# Roughness threshold of DMT asperities: the assumption of contact-only adhesion

## Statement

**Conventions.** A rough surface faces a smooth, flat one. Its asperities have summits of equal radius $R$, act independently, and number $N$ per unit nominal area. Their summit heights $z\ge 0$ have the probability density

$$\phi(z)=\frac1s\,e^{-z/s},$$

where $s$ is the height scale. The separation $d\ge 0$ is the distance of the flat from the plane $z=0$. The reduced modulus $E^*$ follows from the Young moduli and Poisson ratios of the two bodies through $1/E^*=(1-\nu_1^2)/E_1+(1-\nu_2^2)/E_2$. The work of adhesion $W$ is the work per area that separates two flat surfaces from contact to infinity. Forces are positive when they push the surfaces apart, and $p(d)$ is the expected force per nominal area.

**Contact-only result.** Let each touching asperity obey the Derjaguin–Muller–Toporov (DMT) law, and let asperities that do not touch exert no force. With

$$\theta=\frac{E^*s^{3/2}}{W\sqrt R},$$

the force is

$$p_0(d)=\sqrt\pi\,NWR\,\bigl(\theta-2\sqrt\pi\bigr)\,e^{-d/s}.$$

It is attractive at every $d\ge0$ if $\theta<2\sqrt\pi$, zero at every $d\ge 0$ if $\theta=2\sqrt\pi$, and repulsive at every $d\ge0$ if $\theta>2\sqrt\pi$.

**The assumption examined.** The premise to be dropped is that an asperity attracts the flat only if it touches it. In its place, let the surfaces attract with the constant traction $W/h_0$ wherever the local gap is smaller than a range $h_0$, and with none beyond (Dugdale traction). The DMT law for touching asperities is kept. Then

$$p(d)=\sqrt\pi\,NWR\,\bigl[\theta-2\sqrt\pi\,\Lambda(d)\bigr]\,e^{-d/s}.$$

With $a=h_0/s$ and $b=d/s$, the factor is

$$\Lambda=\begin{cases}e^{b}\left(1+\dfrac{1-b}{a}\right)-\dfrac1a, & 0\le b\le a,\\[2ex] \Lambda_\infty=\dfrac{e^{a}-1}{a}, & b\ge a.\end{cases}$$

**First correction.** For $d\ge h_0$ the threshold moves from $2\sqrt\pi$ to

$$\theta_c=2\sqrt\pi\left(1+\frac{h_0}{2s}+O\!\left(\frac{h_0^2}{s^2}\right)\right).$$

**What survives.** The condition $\theta<2\sqrt\pi$ still gives attraction at every $d\ge0$. The opposite half of the contact-only result changes: for $2\sqrt\pi<\theta<2\sqrt\pi\,\Lambda_\infty$ the force is repulsive at small separation and attractive at large separation.

## Size of the correction for an activated nitride surface

The setting is a model of an activated silicon nitride bonding surface with height scale $s=$ 0.5 nm. The other parameters are assumed: $E^*=$ 120 GPa, $W=$ 1 J/m², $R=$ 100 nm and $h_0=$ 0.3 nm. The results below belong to this model.

The range ratio is $a=$ 0.600, and the roughness parameter is $\theta=$ 4.24.

| Quantity for $d\ge h_0$ | Contact only | First correction | Full factor |
|---|---|---|---|
| Factor on the adhesive term | 1 | 1.30 | 1.37 |
| Threshold value of $\theta$ | 3.54 | 4.61 | 4.86 |
| Sign of the force | repulsive | attractive | attractive |

The first correction raises the adhesive term by 30 %, and the full factor raises it by 37.0 %. Either increase reverses the sign of the force, because $\theta$ lies above the contact-only threshold and below both corrected ones.

At $d=h_0$ the expected force per asperity, $p/N$, is 67.9 nN with contact-only adhesion and −59.8 nN with the full factor. The average runs over all asperities, touching or not.

The force with the full factor vanishes at $d^*=$ 0.108 nm. It is repulsive below $d^*$ and attractive above it, so $d^*$ is a stable separation without external load. The contact-only force has no such separation for these parameters.

Both forces start from the same repulsion at $d=0$, but only the force with the full factor crosses zero, at $d^*$, and stays attractive beyond it; the contact-only force decays without changing sign. The curves give the expected force per asperity, $p/N$, against the separation $d$, with $s=$ 0.5 nm, $E^*=$ 120 GPa, $W=$ 1 J/m², $R=$ 100 nm and $h_0=$ 0.3 nm held fixed.

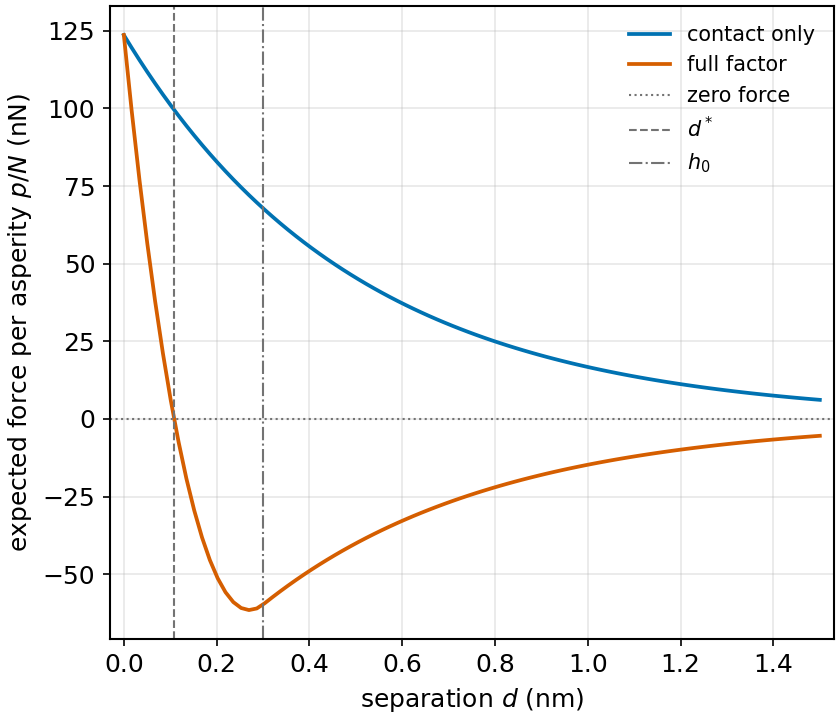

## Proof of the contact-only result

An asperity of height $z>d$ is compressed by $\delta=z-d$. The DMT law gives it the Hertz repulsion minus a constant adhesive force:

$$F(\delta)=\tfrac43E^*\sqrt R\,\delta^{3/2}-2\pi WR .$$

The assumption enters at the next step, as the lower limit of the integral over heights:

$$p_0(d)=N\int_d^\infty F(z-d)\,\phi(z)\,dz .$$

Asperities with $z<d$ are absent from this integral. Substitute $z=d+sx$. The exponential density separates into $e^{-d/s}$ and $e^{-x}$, so that

$$p_0(d)=Ne^{-d/s}\left[\tfrac43E^*\sqrt R\,s^{3/2}\int_0^\infty x^{3/2}e^{-x}dx-2\pi WR\right].$$

The integral equals $\Gamma(5/2)=3\sqrt\pi/4$. The repulsive term is therefore $\sqrt\pi\,E^*\sqrt R\,s^{3/2}=\sqrt\pi\,WR\,\theta$. Taking out the factor $\sqrt\pi\,WR$ gives the stated $p_0$.

The separation enters through the positive factor $e^{-d/s}$ alone. The sign of $p_0$ is therefore the sign of $\theta-2\sqrt\pi$ at every $d\ge0$.

## Force on an asperity that does not touch

Let the summit of an asperity stand at a gap $h=d-z$ from the flat, with $0<h<h_0$. Treat the asperity as an undeformed paraboloid out to the edge of the attracting zone. At radius $r$ from its axis the local gap is

$$h+\frac{r^2}{2R}.$$

This is smaller than $h_0$ inside the radius $r_0=\sqrt{2R(h_0-h)}$. The attraction is the traction times the area of that disc:

$$\frac{W}{h_0}\,\pi r_0^2=2\pi WR\left(1-\frac{h}{h_0}\right).$$

At $h\to0$ this equals $2\pi WR$, which is the adhesive force in the DMT law at $\delta=0$. The force on an asperity is thus continuous when it comes into contact. At $h=h_0$ the attraction vanishes.

The contact-only premise replaces this linear decrease by a jump from $2\pi WR$ to zero at $h=0$.

## Sum over the asperities

The asperities that do not touch add the following force to $p_0$:

$$\Delta p=-2\pi NWR\int_0^{\min(d,h_0)}\left(1-\frac{h}{h_0}\right)\frac1s\,e^{-(d-h)/s}\,dh .$$

The upper limit is $d$ when $d<h_0$, because there are no heights below $z=0$. With $x=h/s$,

$$\Delta p=-2\pi NWR\,e^{-d/s}\int_0^{\min(b,a)}e^{x}\left(1-\frac xa\right)dx .$$

The weight $e^{x}$ grows with the gap: an exponential height distribution has more summits at a larger distance from the flat.

The touching asperities contribute the adhesive term $-2\pi NWR\,e^{-d/s}$. The total adhesive term is this expression multiplied by

$$\Lambda=1+\int_0^{\min(b,a)}e^x\left(1-\frac xa\right)dx .$$

An antiderivative of the integrand is $e^x(1-x/a+1/a)$. At the lower limit it equals $1+1/a$. For $b\le a$ this gives

$$\Lambda=e^b\left(1+\frac{1-b}{a}\right)-\frac1a .$$

For $b\ge a$ the upper limit is $a$, and the result is

$$\Lambda_\infty=\frac{e^a-1}{a}.$$

The repulsive term is unchanged, which proves the stated expression for $p(d)$.

## Sign of the corrected force

For $0<b<a$ the derivative is

$$\frac{d\Lambda}{db}=e^b\left(1-\frac ba\right)>0 .$$

The factor therefore rises from $\Lambda=1$ at $d=0$ to $\Lambda_\infty$ at $d=h_0$ and stays constant beyond. The sign of $p$ is the sign of $\theta-2\sqrt\pi\,\Lambda$, which gives these cases:

- **$\theta<2\sqrt\pi$:** attraction at every $d\ge0$.
- **$\theta=2\sqrt\pi$:** zero force at $d=0$ and attraction at every $d>0$.
- **$2\sqrt\pi<\theta<2\sqrt\pi\,\Lambda_\infty$:** repulsion for $d<d^*$ and attraction for $d>d^*$, where $0<d^*<h_0$.
- **$\theta=2\sqrt\pi\,\Lambda_\infty$:** repulsion for $d<h_0$ and zero force for $d\ge h_0$.
- **$\theta>2\sqrt\pi\,\Lambda_\infty$:** repulsion at every $d\ge0$.

In the third case the crossing follows from

$$\Lambda(d^*)=\frac{\theta}{2\sqrt\pi}.$$

The root is unique because $\Lambda$ increases strictly on this interval. The nitride model belongs to this case.

## First correction in the range of attraction

Expand the exponential in $\Lambda_\infty$:

$$\Lambda_\infty=\frac{e^a-1}{a}=1+\frac a2+\frac{a^2}{6}+\dots$$

The first correction is $a/2=h_0/(2s)$. It has a direct interpretation. To lowest order in $a$ the weight $e^x$ is 1 over the range of attraction, and the added term is the area under the linear force law, a triangle of base $a$ and height 1.

The same argument covers another traction $\sigma(h)$ that vanishes for $h\ge h_0$ and has $\int_0^{h_0}\sigma\,dh=W$. The attraction of the undeformed paraboloid is then $2\pi WR\,g(h/h_0)$, where

$$g(h/h_0)=\frac1W\int_h^{h_0}\sigma(h')\,dh' .$$

For $d\ge h_0$ the factor becomes

$$\Lambda_\infty=1+a\int_0^1e^{at}g(t)\,dt=1+a\int_0^1g(t)\,dt+O(a^2).$$

The constant traction has $g=1-t$ and the coefficient $1/2$. A traction that falls linearly, $\sigma=(2W/h_0)(1-h/h_0)$, has $g=(1-t)^2$ and the coefficient $1/3$. With the same assumed $h_0$, its first correction in the nitride model is 20 % instead of 30 %.

## Shift of the permitted height scale

The threshold can be stated as a height scale at fixed $E^*$, $W$ and $R$. The contact-only value is

$$s_c=\left(\frac{2\sqrt\pi\,W\sqrt R}{E^*}\right)^{2/3}.$$

Write $u=s/s_c$ and $\varepsilon=h_0/s_c$. Then $\theta=2\sqrt\pi\,u^{3/2}$ and $a=\varepsilon/u$, and the threshold for $d\ge h_0$ is the root of

$$u^{3/2}=\Lambda_\infty\!\left(\frac{\varepsilon}{u}\right).$$

The left side increases with $u$. The right side decreases with $u$, because $\Lambda_\infty(a)=\int_0^1e^{at}dt$ increases with $a$. The root is therefore unique, and a smaller height scale gives attraction for $d\ge h_0$.

To first order put $u=1+c\,\varepsilon$. The left side is $1+3c\,\varepsilon/2$ and the right side is $1+\varepsilon/2$, so $c=1/3$. The permitted height scale becomes

$$s_1=s_c+\frac{h_0}{3}+O\!\left(\frac{h_0^2}{s_c}\right).$$

In the nitride model $s_c=$ 0.444 nm. The first-order formula gives 0.544 nm, and the root of the full equation gives $s_1=$ 0.539 nm. The height scale of 0.5 nm lies between the contact-only and the corrected threshold.

## Relation to the retained DMT law

The retained force law and the dropped premise depend on the same range $h_0$. Define the Tabor parameter with this range:

$$\mu=\left(\frac{RW^2}{E^{*2}h_0^3}\right)^{1/3}.$$

Since $\theta^{2/3}=E^{*2/3}s/(W^{2/3}R^{1/3})$, multiplication gives

$$\mu\,a\,\theta^{2/3}=1 .$$

Maugis's solution for an elastic sphere with Dugdale traction tends to the DMT law as $\mu\to0$ at fixed scaled compression $\delta\,(E^{*2}/(W^2R))^{1/3}$. For $\delta=sx$ the scaled compression is $x\,\theta^{2/3}$, so the limit is taken at fixed $\theta$ and $x$. The identity then requires $a\to\infty$: the range of attraction becomes large compared with the height scale.

At fixed $b=d/s$ this limit gives $\Lambda\to e^b$, and the force becomes

$$p\to\sqrt\pi\,NWR\left(\theta e^{-d/s}-2\sqrt\pi\right).$$

Every asperity, touching or not, then pulls with $2\pi WR$. For $\theta>2\sqrt\pi$ the force changes sign at

$$d^*=s\ln\frac{\theta}{2\sqrt\pi}.$$

Thus the DMT limit at fixed $\theta$ leads away from contact-only adhesion. The expansion in small $a$ describes the force model with the DMT law held as a premise; it is not a joint limit of small $a$ and small $\mu$ at fixed $\theta$.

The nitride model has $\mu=$ 0.636. Its tabulated corrections are values of the stated force model at this $\mu$, with the DMT law imposed. For comparison, the limiting formula with the same $\theta$ and $s$ gives $d^*=$ 0.0898 nm, while the finite assumed range gives 0.108 nm. The finite range gives the larger value because $1-x/a<1$ for $x>0$ makes $\Lambda<e^b$ for $b>0$, so the required adhesion is reached at a larger separation.